MINIMUM THICKNESS FOR CRYSTALLISATION OF AN OXIDE CHANNEL

Statement

A uniform amorphous film of thickness d lies between a substrate (bottom) and a gas (top). Let γ_a,top and γ_a,bottom be its interface energies per area, and γ_c,top and γ_c,bottom those of the same film after complete crystallisation. Let ΔG > 0 be the bulk free energy released per volume of amorphous material. Complete crystallisation lowers the free energy if and only if

d > d* = Δγ/ΔG, with Δγ = (γ_c,top + γ_c,bottom) − (γ_a,top + γ_a,bottom).

If Δγ ≤ 0, every thickness d > 0 satisfies the condition.

Conventions and premises

Temperature and pressure are fixed, so "free energy" means Gibbs energy. The film keeps its composition and its lateral area A, and both states are flat. The amorphous state is treated as a metastable phase with a defined free energy. Interface energies do not depend on d. The excesses of the two interfaces are written

δt = γ_c,top − γ_a,top and δb = γ_c,bottom − γ_a,bottom,

so that Δγ = δt + δb. A free energy change per area is written Φ and is counted from the fully amorphous film; Φ < 0 means that the change is favourable. Problems 3 to 6 take equal densities for the two phases, so that the thickness stays d.

PROBLEM 1. The balance for the whole film

The crystal may have another density than the amorphous phase, so that the thickness changes from d to r d. Find Φ for complete crystallisation and the threshold thickness.

Solution

Result. Φ = Δγ − ΔG d, with ΔG = f_a − r f_c, where f_a and f_c are the bulk free energies per volume of each phase's own material. The threshold is d* = Δγ/ΔG.

Proof. The amorphous film has the free energy per area

f_a d + γ_a,top + γ_a,bottom.

The crystalline film contains the same material on the same area, and its thickness is r d. Its free energy per area is

f_c r d + γ_c,top + γ_c,bottom.

Subtracting the first from the second gives

Φ = (γ_c,top + γ_c,bottom − γ_a,top − γ_a,bottom) − (f_a − r f_c) d = Δγ − ΔG d.

Here f_a − r f_c is the bulk energy released per volume of amorphous material, because unit volume of that material turns into the volume r of crystal. Since ΔG > 0, the inequality Φ < 0 is equivalent to d > Δγ/ΔG. At d = d* > 0 the two states have equal free energy.

The density enters through the choice of reference volume. If the driving energy is counted per volume of crystal, it is ΔG/r, and the condition for the crystal thickness reads r d > Δγ/(ΔG/r). This is the same condition as before, so thickness and driving energy must refer to the same phase.

PROBLEM 2. The driving energy at the annealing temperature

The bulk phases have equal free energy at the temperature T0. There the amorphous phase has an enthalpy larger than that of the crystal by h0 per volume. Its heat capacity per volume exceeds that of the crystal by a constant Δc ≥ 0. All volumes are counted in one reference state of the amorphous material. Find ΔG at T < T0 and a lower bound on d*.

Solution

Result.

ΔG(T) = h0 (1 − T/T0) − Δc [T0 − T − T ln(T0/T)].

For Δγ > 0 and ΔG(T) > 0,

d*(T) ≥ Δγ T0/[h0 (T0 − T)].

Proof. Let h(T) and s(T) be the enthalpy and entropy of the amorphous phase minus those of the crystal, per reference volume. Equal free energies at T0 require h0 − T0 s(T0) = 0, hence s(T0) = h0/T0. At constant pressure dh/dT = Δc and ds/dT = Δc/T. Integration from T to T0 gives

h(T) = h0 − Δc (T0 − T),
s(T) = h0/T0 − Δc ln(T0/T).

Inserting both in ΔG = h − T s gives the first result.

For the bound, use ln x ≤ x − 1 with x = T0/T. It gives T ln(T0/T) ≤ T0 − T, so the square bracket is not negative. Therefore ΔG(T) ≤ h0 (1 − T/T0). Dividing the positive Δγ by both sides reverses the inequality and gives the bound.

The temperature slope follows from the same functions: dΔG/dT = Δc − s − T Δc/T = −s(T). Where s(T) > 0, heating reduces the driving energy. With a fixed Δγ > 0 it therefore raises the threshold thickness as long as ΔG stays positive.

PROBLEM 3. Films that crystallise in part of their thickness

A film might avoid a costly crystalline interface by leaving an amorphous layer beside it. Consider one continuous crystalline slab of thickness h, parallel to the substrate. Each face inside the film costs the crystal–amorphous interface energy γ_ca > 0 per area. Find the thickness above which some such slab, including the complete film, has Φ < 0. State when this thickness equals d*.

Solution

Result. A favourable slab exists if and only if

d > d1 = [min(δt, γ_ca) + min(δb, γ_ca)]/ΔG.

If δt ≤ γ_ca and δb ≤ γ_ca, then d1 = d*, and the complete crystal has a lower free energy than every partial slab. If either excess is larger than γ_ca, then d1 < d*.

Proof. There are four arrangements:

complete film: Φ = δt + δb − ΔG d;
slab touching the bottom alone: Φ = δb + γ_ca − ΔG h;
slab touching the top alone: Φ = δt + γ_ca − ΔG h;
slab touching neither side: Φ = 2γ_ca − ΔG h.

In the last three, 0 < h < d. Write C for the interface sum of an arrangement. A partial arrangement has some h < d with C − ΔG h < 0 if and only if C < ΔG d, since h can be brought as near to d as desired. The complete film has the same condition with C = Δγ. Hence a favourable state exists if and only if ΔG d exceeds the smallest of the four sums. At each side the smaller of two costs can be chosen independently, so this smallest sum is min(δt, γ_ca) + min(δb, γ_ca).

If neither excess is larger than γ_ca, the two minima are δt and δb, and d1 = d*. In that case a partial slab obeys

C − ΔG h > C − ΔG d ≥ Δγ − ΔG d,

which places the complete crystal below it. If one excess is larger than γ_ca, its minimum is γ_ca, and the sum is smaller than Δγ. Between d1 and d* the film can then gain by partial crystallisation, although complete crystallisation would raise its free energy.

PROBLEM 4. Strain and grain boundaries

The crystalline film has an equal in-plane strain ε in both directions, fixed by a rigid substrate. It is linearly elastic and isotropic, with Young's modulus Y and Poisson ratio ν, and its top face is free of normal stress. The amorphous film is unstrained. The crystal consists of square columns of side L that span the film, and their vertical boundaries cost γ_gb per area. The lateral extent of the film is much larger than L. The interface energies are those of the strained crystal. Find the threshold for fixed L, and for grains that scale as L = κ d.

Solution

Result. With w = Y ε²/(1 − ν), a film with fixed L gains by complete crystallisation if and only if

Δγ < (ΔG − w − 2γ_gb/L) d.

When the bracket is positive, the threshold is

d_p = Δγ/(ΔG − w − 2γ_gb/L).

For L = κ d and ΔG > w it is

d_κ = (Δγ + 2γ_gb/κ)/(ΔG − w).

Proof. With zero normal stress and equal in-plane stresses σ, Hooke's law gives ε = (σ − νσ)/Y, hence σ = Y ε/(1 − ν). Two in-plane directions do work while the strain grows from 0 to ε. The stored energy per volume is

w = ∫ 2Y e/(1 − ν) de, taken from e = 0 to e = ε, which equals Y ε²/(1 − ν).

Each column has four side faces of area L d, and each face is shared by two columns. This makes 2L d of boundary per column. There are 1/L² columns per film area, so the boundary area per film area is 2d/L. The balance of Problem 1 becomes

Φ = Δγ − ΔG d + w d + 2γ_gb d/L.

Setting Φ < 0 gives the condition for fixed L. The boundary energy here acts as a reduction of the driving energy. If L = κ d, its contribution is 2γ_gb/κ, which does not depend on d. It then acts as an additional interface cost, and solving Φ < 0 gives d_κ.

For a prescribed thickness d, the first condition can be solved for the grain side:

L > 2γ_gb/(ΔG − w − Δγ/d), provided that the denominator is positive.

If the denominator is zero or negative, no finite grain side makes crystallisation favourable.

PROBLEM 5. A crystalline patch in the film

A circular crystalline patch of radius ρ spans a film of uniform thickness d. Its vertical rim costs γ_ca per area. The crystal is unstrained and has no grain boundaries. Determine when sideways growth of the patch lowers the free energy.

Solution

Result. For d ≤ d*, growth raises the free energy at every radius. For d > d*, growth lowers it when ρ exceeds

ρ* = γ_ca d/(ΔG d − Δγ).

At this radius the free energy of the patch has its maximum, π γ_ca² d²/(ΔG d − Δγ).

Proof. The patch converts the area πρ² and creates the rim area 2πρ d. Its free energy relative to the amorphous film is

F(ρ) = 2πρ d γ_ca − πρ² (ΔG d − Δγ).

The derivative is

dF/dρ = 2π [γ_ca d − ρ (ΔG d − Δγ)].

For d ≤ d*, the factor ΔG d − Δγ is zero or negative, and the derivative is positive. For d > d*, it changes from positive to negative at ρ*. Inserting ρ* in F gives the stated maximum.

For Δγ > 0, ρ* grows without bound as d approaches d* from above. As d becomes large, ρ* tends to γ_ca/ΔG. The threshold d* thus decides whether a sufficiently wide patch can spread through the film. Above it, a patch smaller than ρ* still lowers its free energy by shrinking.

PROBLEM 6. An In2O3 channel on SiO2

Apply the results to a model of an In2O3 channel between 1 and 5 nm thick on SiO2, annealed at 600 K. The following parameters are assumed, so the results belong to the model:

equal-energy temperature T0 = 2000 K;
enthalpy difference h0 = 6 × 10⁸ J/m³;
heat capacity difference Δc = 10⁵ J/(m³ K);
γ_c,top = 0.9 J/m² and γ_a,top = 0.7 J/m²;
γ_c,bottom = 0.8 J/m² and γ_a,bottom = 0.5 J/m²;
γ_ca = 0.35 J/m²;
for the strained polycrystal, Y/(1 − ν) = 2 × 10¹¹ Pa, ε = 0.005, γ_gb = 0.5 J/m² and L = 20 nm.

Find the thresholds, the sign of Φ across the thickness range, and the influence of temperature and of the interface energies.

Solution

Result. The unstrained single crystal has d* = 1.42 nm. The strained polycrystal has d_p = 1.68 nm. Both thresholds lie inside the stated range of channel thickness.

Proof. Problem 2 gives ΔG = 3.52 × 10⁸ J/m³ at the annealing temperature. The interface excesses are δt = 0.200 J/m² and δb = 0.300 J/m², so Δγ = 0.500 J/m². Division gives d*.

Both excesses are smaller than γ_ca. By Problem 3, partial slabs therefore do not lower the threshold of the unstrained single crystal.

For the polycrystal, the strain energy is w = 5.00 × 10⁶ J/m³ and the boundary term is 2γ_gb/L = 5.00 × 10⁷ J/m³. The remaining driving energy is 2.97 × 10⁸ J/m³, and Δγ divided by it gives d_p.

The table lists Φ for both crystalline states and the radius ρ* of Problem 5 for the unstrained single crystal.

d (nm) | Φ, single crystal (J/m²) | Φ, polycrystal (J/m²) | ρ* (nm)
1.0 | 0.148 | 0.203 | none
1.5 | −0.0284 | 0.0541 | 18.5
2.0 | −0.204 | −0.0945 | 3.42
3.0 | −0.557 | −0.392 | 1.89
5.0 | −1.26 | −0.986 | 1.39

In the first row both changes are unfavourable. In the second row the single crystal is favourable and the polycrystal is not. From the third row on, both are favourable.

Grain side. With the same strain, the second-row film gains by forming a polycrystal if L > 71.9 nm. For the third-row film the condition is L > 10.3 nm. The thinner film thus needs larger grains.

Temperature. Keep Δγ fixed and consider the unstrained single crystal at d = 2.0 nm. The threshold reaches this thickness when ΔG(T) = Δγ/d, which gives T = 1080 K. The entropy difference s is positive at the annealing temperature and rises with temperature because Δc > 0. Hence ΔG falls steadily from there to T0, and the crossing is unique in this interval. Complete crystallisation of this film is favourable from the annealing temperature up to the crossing. Between the crossing and T0 it is unfavourable.

How thick must the film be at each annealing temperature for complete crystallisation to lower its free energy? The curves give the thresholds d* of the unstrained single crystal and d_p of the strained polycrystal, with Δγ = 0.500 J/m², ε = 0.005 and L = 20 nm held fixed; crystallisation to each state is favourable above its curve. Both thresholds rise with temperature, and that of the polycrystal reaches the marked thickness of 2.0 nm at a lower temperature than that of the single crystal.

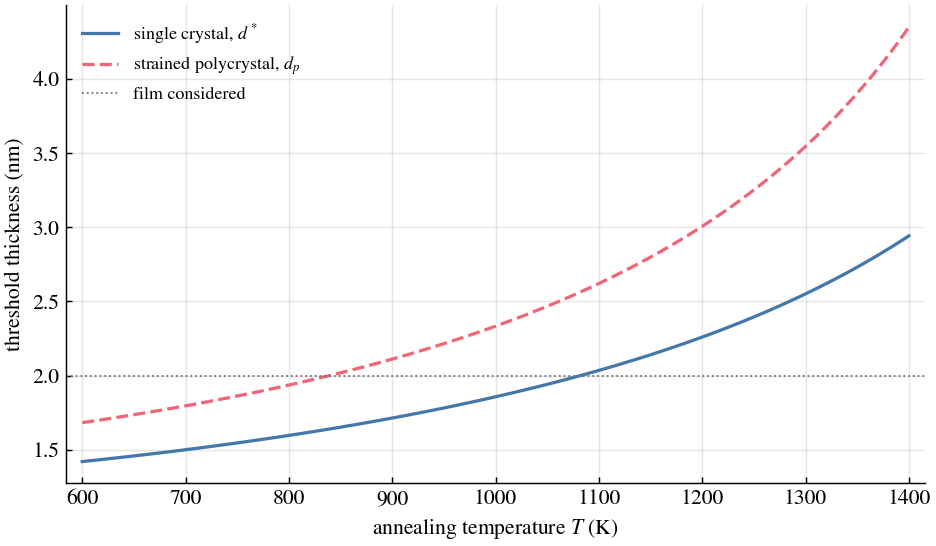

Interface energies. At the annealing temperature, raising one crystalline interface energy by an assumed 0.1 J/m² raises d* by 0.284 nm. For the unstrained single crystal, d* lies strictly between 1 and 5 nm if and only if

0.352 J/m² < Δγ < 1.76 J/m².

If Δγ is below the lower bound, complete crystallisation is favourable throughout the thickness range. If it is above the upper bound, complete crystallisation is unfavourable throughout. With the bulk driving energy held fixed, the sum of the interface excesses decides between these cases.